# Low spin against Hund exchange in a model silicon vacancy

## Question

The neutral vacancy in silicon is modelled by $n=2$ electrons in an isolated $t_2$ shell with real orbitals $x,y,z$, treated and labelled as a $p$ shell. The nuclei are classical and static, and spin–orbit coupling is omitted. The shell couples linearly to two tetragonal coordinates with elastic energy $\tfrac12K(Q_\theta^2+Q_\epsilon^2)$. The orbital energies are

$$\varepsilon_z=-u_\theta,\qquad \varepsilon_{x,y}=\tfrac12\left(u_\theta\mp\sqrt3\,u_\epsilon\right),\qquad u_\theta=gQ_\theta+\delta,\quad u_\epsilon=gQ_\epsilon .$$

The repulsion is $U$ within an orbital and $U-2J$ between orbitals. The exchange and pair-transfer integrals both equal $J>0$. A uniaxial stress $\sigma$ along $z=[001]$, positive in compression, enters through the strains as $\delta=b(e_{xx}-e_{zz})=b\sigma/(C_{11}-C_{12})$.

Assume $g$ = 2 eV/Å, $K$ = 8 eV/Å², $J$ = 0.15 eV and $b$ = 3 eV; the results are those of this model. Compiled values for silicon (Oses 2018) are $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa.

The spin gap is $\Delta=E_{\rm high}-E_{\rm low}$, with each energy minimised over the distortion, so $\Delta>0$ means low spin. Starting from $n=2$ and $\sigma=0$, predict and then calculate the effect of each separate change:

- (a) $K$ is multiplied by 1.2.
- (b) $g$ is multiplied by 1.1.
- (c) $J$ is doubled.
- (d) One electron is added.
- (e) Two electrons are added.
- (f) A compression of 1 GPa is applied.
- (g) An equal tension is applied.

## Solution

### 1. The criterion

For a determinant with occupations $n_x,n_y,n_z$, minimising the orbital plus elastic energy gives

$$-\tfrac12E_{JT}\sum_{i<j}(n_i-n_j)^2-\delta\left[n_z-\tfrac12(n_x+n_y)\right],\qquad E_{JT}=\frac{g^2}{2K}.$$

Its interaction energy counts $U$ per doubly occupied orbital, $U-2J$ per pair in different orbitals, and a further $-J$ per parallel pair. At $\delta=0$ the totals are:

| $n$ | High spin | Low-spin determinant | Margin $M$ (high minus low) |
|---|---|---|---|
| 2 | $^3P$, $xy$: $U-3J-E_{JT}$ | $z^2$: $U-4E_{JT}$ | $3(E_{JT}-J)$ |
| 3 | $^4S$, $xyz$: $3U-9J$ | $x^2y$: $3U-5J-3E_{JT}$ | $3E_{JT}-4J$ |
| 4 | $^3P$, $xyz^2$: $6U-13J-E_{JT}$ | $x^2y^2$: $6U-10J-4E_{JT}$ | $3(E_{JT}-J)$ |

The high-spin determinants, with parallel open-shell spins, are eigenstates at every distortion and therefore give $E_{\rm high}$. The low-spin determinants have pure spin and bound $E_{\rm low}$ from above by the variational principle. Hence $\Delta\ge M$, and low spin is guaranteed if

$$E_{JT}>J\quad(n=2,4),\qquad 3E_{JT}>4J\quad(n=3).$$

Initially $E_{JT}$ = 250 meV and $M_0$ = 300 meV, so the ground state is a singlet.

### 2. Predictions

**(a)** Since $E_{JT}\propto1/K$, stiffening removes distortion energy, and the singlet loses four times as much as the triplet. The margin falls by 125 meV. The guarantee lasts until $K$ has grown by the factor $E_{JT}/J$ = 1.67.

**(b)** Since $E_{JT}\propto g^2$, stronger coupling raises the margin by 157.5 meV.

**(c)** The exchange cost grows from $3J$ to $6J$, lowering the margin by 450 meV. It becomes negative, and a sufficient condition that fails leaves the spin undecided.

**(d)** The distortion advantage of low spin stays $3E_{JT}$, but its exchange cost rises from $3J$ to $4J$. The margin falls by $J$.

**(e)** Two holes behave as two electrons with the distortion reversed, so nothing changes.

**(f)** Compression gives $\delta$ = 29.5 meV and lowers $z$. The singlet $z^2$ gains $2\delta$ and the best triplet, $xz$, gains $\delta/2$. The margin rises by $3\delta/2$.

**(g)** Tension lowers $x$ and $y$ by $|\delta|/2$ each. The singlet reorients to $x^2$ and gains $|\delta|$, as does the triplet $xy$. The margin is unchanged.

### 3. Calculation with configuration mixing

Measure energies from the high-spin interaction energy. For $n=2$, pair transfer mixes $x^2,y^2,z^2$ through a matrix with diagonal elements $3J+2\varepsilon_i$ and off-diagonal elements $J$. With $(u_\theta,u_\epsilon)=\rho(\cos\phi,\sin\phi)$, its eigenvalues are $3J+\lambda$, where

$$\lambda^3-3(J^2+\rho^2)\lambda+2(\rho^3\cos3\phi-J^3)=0 .$$

The lowest root $\lambda_-$ gives

$$E_{\rm low}=\min_{\rho,\phi}\left[3J+\lambda_-+\frac{\rho^2-2\rho\delta\cos\phi+\delta^2}{4E_{JT}}\right].$$

For $\delta\ge0$ both $\lambda_-$ and the elastic term are least at $\phi=0$; for tension both variables are optimised numerically. The triplet lies at $-E_{JT}-\delta/2$ for $\delta\ge0$ and at $-E_{JT}-|\delta|$ otherwise. Open-shell singlets lie $2J$ above their triplets, so they are not the lowest singlets when $\Delta>-2J$, which holds in each case.

For $n=3$, pair transfer mixes $x^2y$ with $z^2y$. With $d=\varepsilon_z-\varepsilon_x$ and $6E_{JT}>J$,

$$E_{\rm low}=\min_d\left[4J-\sqrt{d^2+J^2}+\frac{d^2}{12E_{JT}}\right]=4J-3E_{JT}-\frac{J^2}{12E_{JT}} .$$

The doublets with one electron in each orbital stay higher, at $3J$.

All energies below are in meV.

| Case | $M$ | Predicted shift $M-M_0$ | $\Delta$ | Calculated shift $\Delta-\Delta_0$ |
|---|---|---|---|---|
| Start | 300.0 | 0 | 314.3 | 0 |
| (a) | 175.0 | -125.0 | 191.9 | -122.3 |
| (b) | 457.5 | 157.5 | 469.4 | 155.1 |
| (c) | -150.0 | -450.0 | -95.7 | -410.0 |
| (d) | 150.0 | -150.0 | 157.5 | -156.8 |
| (e) | 300.0 | 0 | 314.3 | 0 |
| (f) | 344.2 | 44.2 | 358.1 | 43.9 |
| (g) | 300.0 | 0 | 314.1 | -0.2 |

Each nonzero prediction has the right sign, and the calculated shift differs from it by less than a tenth. The shift in (g) comes from pair transfer, which the margin omits. Doubling $J$ makes the triplet the ground state; the other six changes leave the model low-spin.

Each gap $\Delta$ crosses zero only slightly beyond its margin $M$, which vanishes at $J=E_{JT}$ = 250 meV for $n=2,4$ and at $J=\tfrac34E_{JT}$ = 187.5 meV for $n=3$. The figure shows both quantities against $J$ at fixed $E_{JT}$ = 250 meV and $\sigma=0$. Pair transfer lifts $\Delta$ further above $M$ as $J$ grows, but the sufficient condition still locates the change to high spin closely.

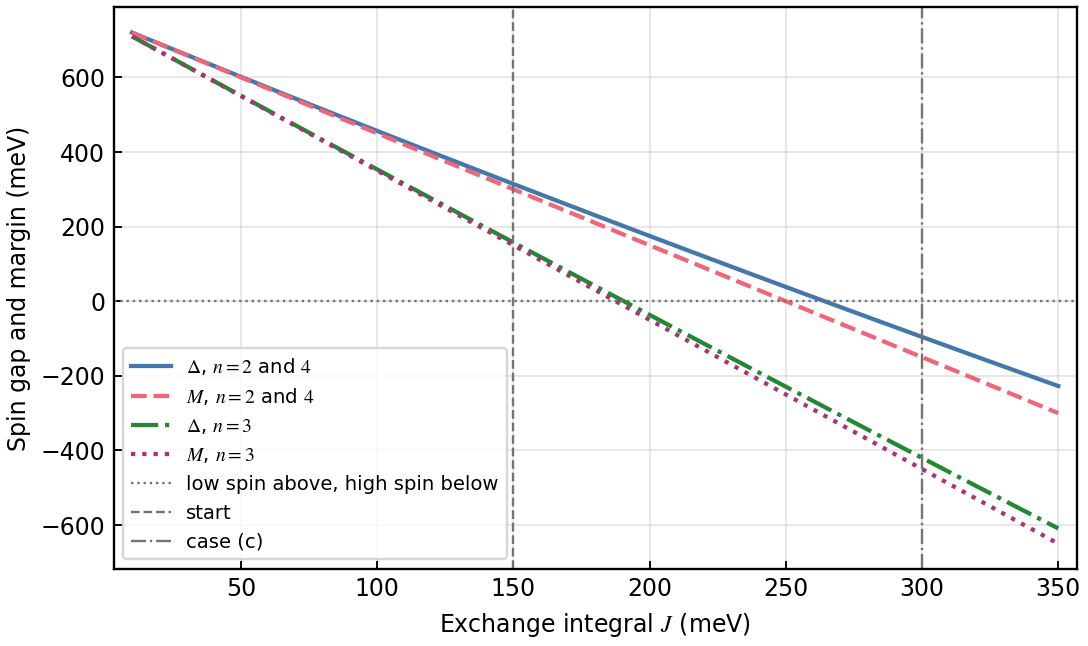

